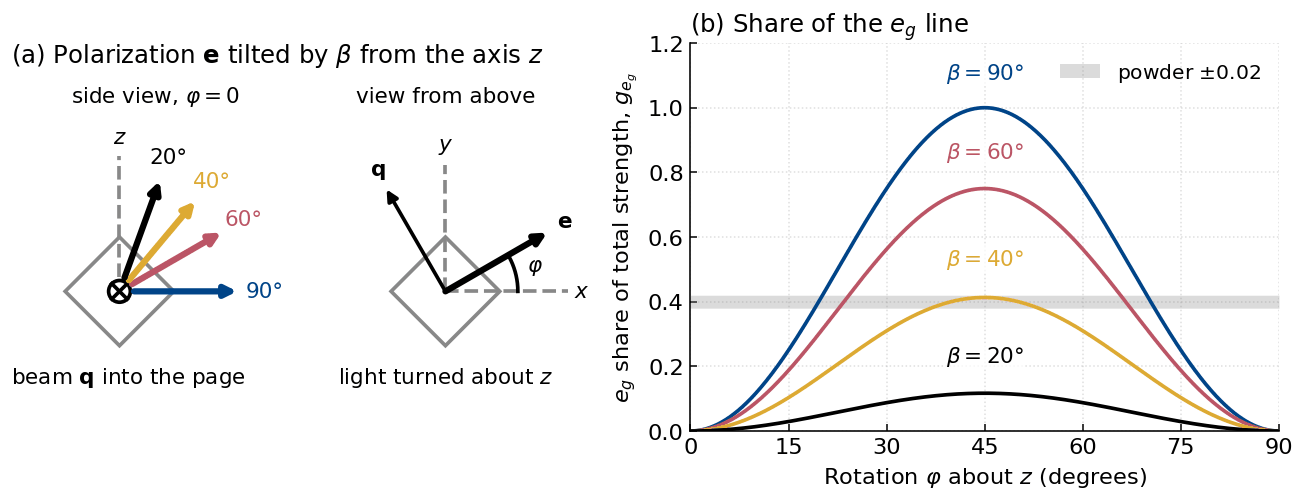

I want one crystal setting whose 1s→3d quadrupole pre-edge divides between $t_{2g}$ and $e_g$ as a powder's does, to within the grey band. The curves are for an octahedral site with an inversion centre and an empty 3d shell, in a one-electron picture. The beam stays perpendicular to $z$.

Three curves reach the band, but they don't treat it alike. Two cut through it on steep flanks. The third turns over inside it. That one should hardly care about a badly set $\varphi$.

Why does tilting $\mathbf e$ only lower the curve? With $\mathbf q\perp z$, the only $e_g$ orbital the light can reach is $x^2-y^2$, and its amplitude needs the part of $\mathbf e$ lying in the $xy$ plane, which is $\sin\beta$. So I expect

$$g_{e_g}=\sin^2\beta\,\sin^22\varphi .$$

Check on the salmon curve: $\sin^260^\circ=0.75$, and its top is there.

Now suppose the azimuth is uncertain by 5°.

- **On the curve that turns over in the band, at $\varphi=45^\circ$:** the share drops by a factor $\cos^210^\circ=0.97$. It stays in the band.
- **On the blue curve, at its first crossing, $\varphi=19.6^\circ$:** the share could be anything from $\sin^229.2^\circ=0.24$ to $\sin^249.2^\circ=0.57$. Useless.

The tolerance has to be paid for somewhere, so the same test for $\beta$. Blue sits at the maximum of $\sin^2\beta$, and a 5° tilt error costs it a factor $\sin^285^\circ=0.992$. At the top of the yellow curve the slope is $\sin2\beta$ per radian, close to 0.017 per degree, so 5° moves the share by almost 0.09. That leaves the band.

The two settings swap roles. But both angles can be wrong at once, so I try the worst corner of each, with 5° on the forgiving angle and 0.4° on the strict one:

- **$\varphi=45^\circ$, $\beta=39.2^\circ$** (where $\sin^2\beta=0.40$): $0.970\,\sin^238.8^\circ=0.381$. Just inside.
- **$\beta=90^\circ$, $\varphi=19.6^\circ$:** $0.992\,\sin^238.4^\circ=0.383$. Inside too. Blue is steeper in its strict angle, but loses less to the other.

Choice:

- **Azimuth known only to 5°, tilt good to 0.4°:** $\varphi=45^\circ$, $\beta=39.2^\circ$.
- **Tilt known only to 5°, azimuth good to 0.4°:** $\beta=90^\circ$, $\varphi=19.6^\circ$.

One bonus. In a real compound, the two sets mix differently with the ligands, so each line gets its own prefactor and the vertical scale here no longer holds. The angles survive: cubic symmetry keeps the orientation factors at $g_{e_g}$ and $1-g_{e_g}$, and matching these to their powder means matches both lines, whatever the prefactors.

Before cutting the crystal: check that all absorbing sites share the same cube axes, and that no distortion splits either set. A trigonal one leaves $e_g$ unsplit, but it splits $t_{2g}$ and can mix the two sets.